# Appendix: The single wall Maxwellian in the Darrozes–Guiraud inequality

The Darrozes–Guiraud inequality bounds the entropy that a gas gives to a wall by the heat it gives, divided by the wall temperature. One of its premises is that the scattering kernel preserves a Maxwellian at the wall temperature. On a shield whose temperature varies from place to place, this holds at each point with the local temperature, but not with one temperature for the whole shield. This appendix locates that premise in the proof, derives the first correction for a non-uniform shield, and evaluates it for argon process gas striking a cooled copper shield.

## Conventions and the inequality

Let $\mathbf c$ be the molecular velocity relative to the wall, $\mathbf n$ the unit normal pointing into the gas, and $c_n=\mathbf c\cdot\mathbf n$. Incident molecules have $c_n<0$, and reflected ones have $c_n>0$. The distribution $f$ is normalised to the number density. At an impermeable wall the two halves of $f$ are linked by

$$c_n f(\mathbf c)=\int_{c'_n<0}R(\mathbf c'\to\mathbf c)\,|c'_n|\,f(\mathbf c')\,d\mathbf c',\qquad c_n>0,$$

with a kernel $R\ge 0$ that satisfies two conditions.

1. **Normalisation:** $\int_{c_n>0}R(\mathbf c'\to\mathbf c)\,d\mathbf c=1$. Each incident molecule returns, so the net number flux vanishes.
2. **Preservation:** the kernel maps the incident half of the wall Maxwellian onto its reflected half.

Let $N$ be the incident number flux per area. The Maxwellian of temperature $T$ with one-sided flux $N$ is

$$M_T(\mathbf c)=N\,\frac{m^2}{2\pi k^2T^2}\exp\!\left(-\frac{mc^2}{2kT}\right),$$

where $m$ is the molecular mass and $k$ the Boltzmann constant. Define

$$D[f|M]=\int c_n f\ln\frac{f}{M}\,d\mathbf c ,$$

taken over all velocities, with all integrals assumed finite. Multiplying $M$ by a constant leaves $D$ unchanged, because the net number flux is zero.

To prove the inequality at a wall of temperature $T$, write $\varphi=f/M_T$. The boundary condition becomes

$$\varphi(\mathbf c)=\int_{c'_n<0}P(\mathbf c'|\mathbf c)\,\varphi(\mathbf c')\,d\mathbf c',\qquad
P(\mathbf c'|\mathbf c)=\frac{R(\mathbf c'\to\mathbf c)\,|c'_n|\,M_T(\mathbf c')}{c_nM_T(\mathbf c)} .$$

Preservation makes $\int P\,d\mathbf c'=1$, so $\varphi(\mathbf c)$ is a weighted mean of incident values. Jensen's inequality for the convex function $G(\varphi)=\varphi\ln\varphi$ then gives $G(\varphi(\mathbf c))\le\int P\,G(\varphi(\mathbf c'))\,d\mathbf c'$. Multiplying by $c_nM_T(\mathbf c)$, integrating over $c_n>0$ and using normalisation yields

$$\int_{c_n>0}c_nM_T\,G(\varphi)\,d\mathbf c\le\int_{c_n<0}|c_n|\,M_T\,G(\varphi)\,d\mathbf c ,$$

which is $D[f|M_T]\le 0$.

## Where the single temperature enters

Let the wall temperature be a function $T(\mathbf x)$ of position on the shield. Angle brackets denote the area average, and $\bar T=\langle T\rangle$. Suppose that $M_{\bar T}$ is used as the reference everywhere.

The consequence can be seen with Maxwell's kernel. A fraction $a$ of the incident molecules is re-emitted diffusely at the local temperature, and the fraction $1-a$ is reflected specularly:

$$R(\mathbf c'\to\mathbf c)=a\,\frac{c_nM_T(\mathbf c)}{N}+(1-a)\,\delta(\mathbf c-\mathbf c'+2c'_n\mathbf n).$$

With $M_{\bar T}$ in place of $M_T$ in the weights, their sum is

$$\int P\,d\mathbf c'=1-a+a\,\frac{M_T(\mathbf c)}{M_{\bar T}(\mathbf c)} .$$

For $a>0$ this equals one at every $\mathbf c$ if and only if $T(\mathbf x)=\bar T$. Elsewhere $\varphi(\mathbf c)$ is no longer a weighted mean of incident values, and the Jensen step does not apply. Normalisation is untouched: the shield is still impermeable at each point.

## The corrected bound

The local inequality $D[f|M_T]\le0$ remains valid at each point. What is needed is the change of reference from $M_T$ to $M_{\bar T}$. Let

$$Q=-\int c_n\,\frac{mc^2}{2}\,f\,d\mathbf c$$

be the heat flux into the wall. The logarithm of the two Maxwellians is

$$\ln\frac{M_T}{M_{\bar T}}=2\ln\frac{\bar T}{T}-\frac{mc^2}{2k}\left(\frac1T-\frac1{\bar T}\right).$$

Its first term is independent of velocity and drops out with the net number flux. Hence

$$D[f|M_{\bar T}]=D[f|M_T]+\frac{Q}{k}\left(\frac1T-\frac1{\bar T}\right).$$

Averaging over the shield and using the local inequality gives

$$\langle D[f|M_{\bar T}]\rangle\le C,\qquad C=\frac1k\left\langle Q\left(\frac1T-\frac1{\bar T}\right)\right\rangle .$$

The correction $C$ takes the place of the zero on the right-hand side.

The same correction appears in the entropy bound. With a constant $f_0$ that makes the logarithm dimensionless, the entropy flux from gas to wall is

$$J=k\int c_nf\ln\frac{f}{f_0}\,d\mathbf c=\frac{Q}{\bar T}+k\,D[f|M_{\bar T}] .$$

Therefore

$$\langle J\rangle\le\frac{\langle Q\rangle}{\bar T}+kC=\left\langle\frac{Q}{T}\right\rangle .$$

## First correction for a free-molecular load

Take the incident half of $f$ to be a Maxwellian of temperature $T_g$, with the same flux $N$ at each point of the shield. Reflected molecules do not strike the shield again before they have returned to this incident distribution. A molecule crossing a surface from a Maxwellian at temperature $T$ carries a mean kinetic energy $2kT$. Specular reflection transfers no energy, so

$$Q=2akN\,(T_g-T).$$

Write $T=\bar T(1+\theta)$ with $\langle\theta\rangle=0$ and $|\theta|<1$. In $C$, the part of $Q$ proportional to $T$ averages to zero, since $\langle T(1/T-1/\bar T)\rangle=0$. What remains is

$$C=2aN\,\frac{T_g}{\bar T}\left(\left\langle\frac1{1+\theta}\right\rangle-1\right)
=2aN\,\frac{T_g}{\bar T}\left\langle\frac{\theta^2}{1+\theta}\right\rangle .$$

The second form follows from $1/(1+\theta)=1-\theta+\theta^2/(1+\theta)$. It shows that $C\ge0$ in this model. To lowest order in the temperature spread,

$$C\simeq2aN\,\frac{T_g}{\bar T}\,\langle\theta^2\rangle .$$

There is no first-order term, because $\bar T$ is the area mean. For $T_g>\bar T$, the correction relative to the uncorrected entropy bound $\langle Q\rangle/\bar T$ is

$$r=\frac{kC\,\bar T}{\langle Q\rangle}\simeq\frac{T_g}{T_g-\bar T}\,\langle\theta^2\rangle .$$

The coefficient $a$ cancels. As $T_g$ approaches $\bar T$, the ratio grows without limit for a fixed spread: the mean heat flux vanishes, while $C$ does not.

## Size at the cooled shield

The incident argon is specified by the pressure $p=$ 0.5 Pa of an equilibrium gas that has the same incident half-distribution. Its temperature is assumed to be $T_g=$ 300 K. The copper shield is represented by an assumed mean temperature $\bar T=$ 200 K and an assumed accommodation $a=$ 1. The incident flux is

$$N=\frac{p}{\sqrt{2\pi mkT_g}},$$

which gives 1.20 × 10²² m⁻² s⁻¹. The mean heat flux into the shield is 33.2 W/m², and the uncorrected entropy bound is 0.166 W/(m² K).

Let the temperature vary linearly across a rectangular shield, from $\bar T-\Delta$ to $\bar T+\Delta$. With $\delta=\Delta/\bar T$,

$$\langle\theta^2\rangle=\frac{\delta^2}{3},\qquad
\left\langle\frac1{1+\theta}\right\rangle=\frac{\operatorname{artanh}\delta}{\delta}.$$

The table compares the first correction with the full model expression for three assumed values of $\Delta$.

| Half-range $\Delta$ (K) | First correction $r$ (%) | Full correction (%) |
|---|---|---|
| 10 | 0.250 | 0.250 |
| 20 | 1 | 1.01 |
| 40 | 4 | 4.10 |

For $\Delta=$ 20 K, the first correction raises the entropy bound by 0.00166 W/(m² K). In terms of the kinetic inequality, the zero on the right becomes $C/N=$ 0.0100 per incident molecule.

The correction can also be absorbed into an effective temperature. Requiring $\langle Q\rangle/T_Q=\langle Q/T\rangle$ defines

$$T_Q=\frac{\langle Q\rangle}{\langle Q/T\rangle},$$

which is 198.0 K for this profile. It lies below the area mean because the colder parts receive more heat and also carry the larger factor $1/T$.

## Does the uncorrected inequality fail?

A larger upper bound does not by itself show that the old bound is broken. For $a=1$ the answer follows from the distributions themselves. The reflected half is $M_T$ and the incident half is $M_{T_g}$. For two Maxwellians of equal one-sided flux,

$$\frac1N\int_{c_n>0}c_nM_A\ln\frac{M_A}{M_B}\,d\mathbf c
=2\left(\frac{A}{B}-1-\ln\frac{A}{B}\right),$$

where $A$ and $B$ are their temperatures. Subtracting the incident contribution from the reflected one and averaging gives

$$\frac{\langle D[f|M_{\bar T}]\rangle}{N}
=-2\langle\ln(1+\theta)\rangle-2\left(\frac{T_g}{\bar T}-1-\ln\frac{T_g}{\bar T}\right).$$

At $T_g=\bar T$ the second term vanishes and the first is $\langle\theta^2\rangle$ to lowest order, which is positive. The uncorrected inequality therefore fails. The corrected bound allows $2\langle\theta^2\rangle$ in this case, twice the value reached. The net heat flux is zero, yet the gas delivers net entropy to the shield: cold parts receive heat while warm parts return it.

Expanding the second term for small $T_g/\bar T-1$ shows that the failure occurs, to lowest order, when

$$|T_g-\bar T|<\bar T\sqrt{\langle\theta^2\rangle},$$

that is, when the gas temperature lies within one root-mean-square spread of the mean wall temperature. For $\Delta=$ 20 K this spread is 11.5 K. The full expression places the warm-side limit 11.8 K above $\bar T$.

The curve of $\langle D[f|M_{\bar T}]\rangle/N$ rises above zero only in an interval of gas temperature around $\bar T$, and even there it stays below the corrected bound $C/N$. Both are plotted against $T_g$ for the linear profile with $\bar T=$ 200 K, $\Delta=$ 20 K and $a=$ 1, with $C$ taken from the full model expression.

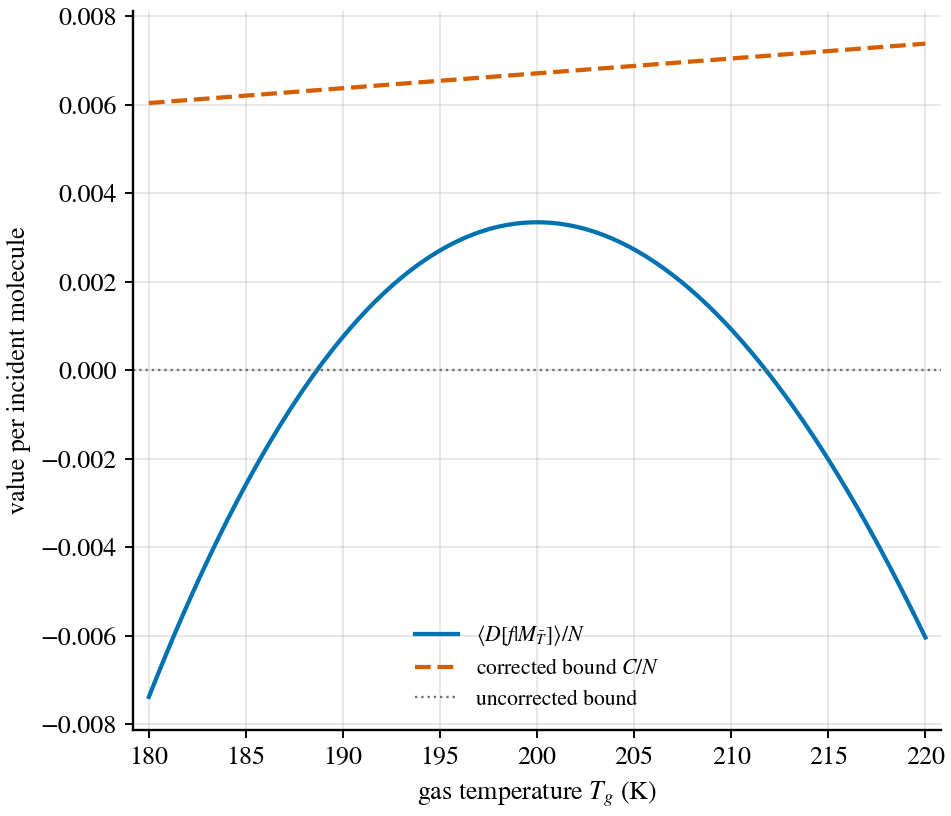

The gas in the present model lies outside this interval. There $\langle D[f|M_{\bar T}]\rangle/N=$ −0.186, which is negative, and the entropy flux into the shield is 0.135 W/(m² K). At this working point the uncorrected inequality still gives a true statement, although its proof no longer supports it. The bound that the proof supports is $\langle J\rangle\le\langle Q/T\rangle$, with the local temperature kept inside the average.